# Repeaters at the delay optimum: what a metal swap leaves unchanged

Let cobalt replace copper in a repeated line, with the same cross-section, spacing and dielectric. In a model where only the resistance per length changes, the optimum repeater spacing and size both change. Two quantities do not: the delay of one segment, and the ratio of repeater capacitance to wire capacitance. A circuit with two nodes per segment shows this in closed form.

## The two-node segment

A line of length $L$ has resistance $r$ and capacitance $c$ per length. It is cut into $N=L/l$ equal segments, each driven by a repeater of size $s$. A repeater of unit size has output resistance $r_0$, input capacitance $c_0$ and output capacitance $p\,c_0$. Size $s$ divides the resistance by $s$ and multiplies both capacitances by $s$. The last segment ends on an input of the same size.

Each segment is one resistor $rl$ with half of the wire capacitance at either end:

- Node 1, the repeater output, carries $C_1 = s p c_0 + cl/2$ and is fed by a unit voltage step through $r_0/s$.
- Node 2, the next input, carries $C_2 = cl/2 + s c_0$ and is reached through $rl$.

Let $u_i = 1 - v_i$ be the voltage still missing at node $i$, with $u_i = 1$ at the start. Over the whole transient, the charge $C_2$ flows through $rl$ and the charge $C_1 + C_2$ flows through $r_0/s$. Integrating Ohm's law over time therefore gives

$$\tau=\int_0^\infty u_2\,dt=\frac{r_0}{s}\,(C_1+C_2)+rl\,C_2 .$$

A single exponential with time constant $\tau$ reaches half its final value at $\tau\ln 2$. The segment delay is defined here by this convention, $t=\tau\ln 2$, so that

$$t=\ln 2\left[\frac{r_0}{s}\bigl(cl+(1+p)s c_0\bigr)+rl\left(\frac{cl}{2}+s c_0\right)\right].$$

## Solving for the optimum

The line delay is the sum of the segment delays, $T=(L/l)\,t$:

$$T=L\ln 2\left[\frac{(1+p)r_0c_0}{l}+\frac{rc\,l}{2}+\frac{r_0c}{s}+rc_0\,s\right].$$

The first two terms contain $l$ but not $s$, and the last two contain $s$ but not $l$. Each pair has the form $A/x+Bx$ with positive $A$ and $B$, and

$$\frac{A}{x}+Bx=2\sqrt{AB}+\left(\sqrt{A/x}-\sqrt{Bx}\right)^2 .$$

The minimum of each pair is at $x=\sqrt{A/B}$, where its two terms are equal. With $N$ treated as continuous,

$$l^*=\sqrt{\frac{2(1+p)r_0c_0}{rc}},\qquad s^*=\sqrt{\frac{r_0c}{rc_0}} .$$

Inserting both into $t$ gives the segment delay

$$t^*=2\ln 2\;r_0c_0(1+p)\left[1+\sqrt{\frac{2}{1+p}}\right].$$

The repeater capacitance per segment is $(1+p)s c_0$, counting one output and one input. Divided by the wire capacitance $cl$, it becomes

$$\rho^*=\frac{(1+p)s^*c_0}{c\,l^*}=\sqrt{\frac{1+p}{2}} .$$

All segments are equal, so $\rho^*$ is also the ratio for the whole line. Neither $t^*$ nor $\rho^*$ contains $r$, $c$ or $L$. For $p=1$ they reduce to $t^*=8\ln 2\;r_0c_0$ and $\rho^*=1$.

## Numbers for the metal swap

Take $L$ = 80 µm. The repeater has assumed values $r_0$ = 10000 Ω, $c_0$ = 0.1 fF and $p$ = 1. Both lines have an assumed capacitance of 0.25 fF/µm. Line A stands for the original metal and line B for its replacement, with assumed resistances of 10 Ω/µm and 22.5 Ω/µm. These are model parameters, not data for copper or cobalt. They are chosen so that both optimum segment counts are whole numbers.

| Quantity at the optimum | Line A | Line B |
|---|---|---|
| Segment length (µm) | 40 | 26.7 |
| Repeater size $s$ | 50 | 33.3 |
| Number of segments | 2 | 3 |
| Segment delay (ps) | 5.55 | 5.55 |
| Line delay (ps) | 11.1 | 16.6 |
| Wire capacitance (fF) | 20 | 20 |
| Repeater capacitance (fF) | 20 | 20 |

The replacement line needs more, smaller repeaters. The number of segments grows by $\sqrt{r_B/r_A}$ = 1.50, and the line delay grows by the same factor because each segment takes the same time.

The signalling energy is unchanged too. Suppose that all capacitances go to ground, the swing is the full supply voltage $V$, and leakage and short-circuit current are absent. In one full up-and-down cycle each capacitance is charged once, and the supply delivers

$$E=(1+\rho^*)\,cL\,V^2 .$$

At an assumed $V$ = 0.7 V this is 19.6 fJ for either line.

## The invariance belongs to the optimum

Now change the metal but keep the repeaters of line A in place. Let $m=r_B/r_A$. At the optimum of line A, the two terms of each pair in $T$ are equal. One term of each pair is proportional to $r$ and grows by $m$, while the other stays. The line delay is then $(1+m)/2$ times $T_A$, whereas a new optimum gives $\sqrt m\,T_A$. The penalty for keeping the old layout is

$$\frac{T_{\text{old layout}}}{T_B}=\frac{1+m}{2\sqrt m},$$

which is 1.08 here. The segment delay in the old layout is 9.01 ps, so it does depend on the wire. It returns to 5.55 ps when both $l$ and $s$ are chosen afresh.

Keeping the layout of line A is compared with choosing $l$ and $s$ afresh at each wire resistance $r_B$, in terms of the segment delay. The other parameters stay at $r_0$ = 10000 Ω, $c_0$ = 0.1 fF, $p$ = 1 and $c$ = 0.25 fF/µm, and the old layout is the optimum for 10 Ω/µm. The two delays agree at that resistance; above it, the delay in the old layout rises linearly, while the re-optimized one stays constant.

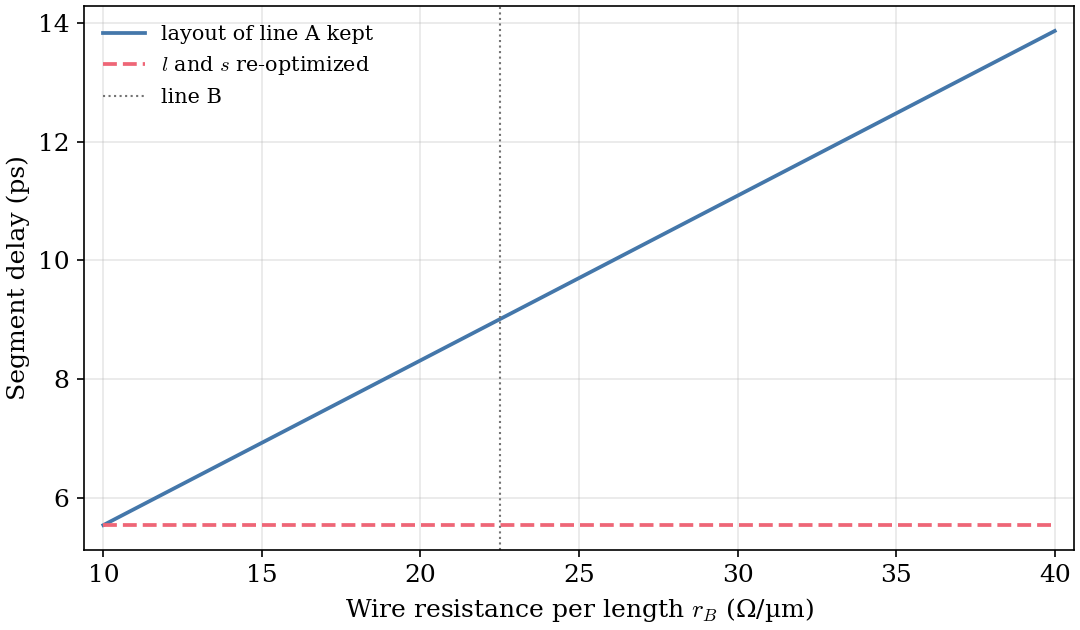

## Comparison with the general statement

The general delay formula gives the wire's own term a separate coefficient:

$$t=a\left[\frac{r_0}{s}\bigl(cl+(1+p)s c_0\bigr)+rl\,s c_0\right]+b\,rc\,l^2 .$$

The two-node model is the case $a=\ln 2$, $b=(\ln 2)/2$. The usual pair is $a$ = 0.69 and $b$ = 0.38. The first is $\ln 2$ rounded. The second comes from a distributed wire of total resistance $R$ and capacitance $C$, open at the far end and driven by an ideal step. Its missing voltage at the far end is

$$u=\frac{4}{\pi}\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\exp\left[-\frac{(2n+1)^2\pi^2}{4}\,\frac{t}{RC}\right],$$

which falls to one half at $t$ = 0.379 $RC$.

To see why the wire drops out for any positive $a$ and $b$, measure length and size in the natural units of the problem:

$$l=\lambda\sqrt{\frac{r_0c_0}{rc}},\qquad s=\sigma\sqrt{\frac{r_0c}{rc_0}} .$$

The segment delay and line delay become

$$t=r_0c_0\left[a\left(1+p+\frac{\lambda}{\sigma}+\lambda\sigma\right)+b\lambda^2\right],\qquad T=L\sqrt{\frac{rc}{r_0c_0}}\;\frac{t}{\lambda} .$$

The wire enters $T$ through a prefactor that does not affect the position of the minimum. That minimum is at $\sigma=1$ and $\lambda=\sqrt{a(1+p)/b}$, which depend on $a$, $b$ and $p$ alone. With the usual coefficients,

$$t^*=1.38\,r_0c_0(1+p)\left[1+\sqrt{\frac{0.69}{0.38(1+p)}}\right],\qquad \rho^*=\sqrt{\frac{0.38(1+p)}{0.69}} .$$

For $p$ = 1 the two sets of coefficients compare as follows.

| Quantity | Two-node model | Usual coefficients |
|---|---|---|
| $b/a$ | 0.500 | 0.551 |
| $t^*/(r_0c_0)$ | 5.55 | 5.39 |
| $\rho^*$ | 1 | 1.05 |
| Delay of line A (ps) | 11.1 | 11.3 |

The larger $b/a$ makes the optimum segments shorter. Each segment is then faster and carries more repeater capacitance relative to its wire, while the line as a whole is slower. The coefficients shift the two constants; the independence from $r$, $c$ and $L$ is the same in both columns.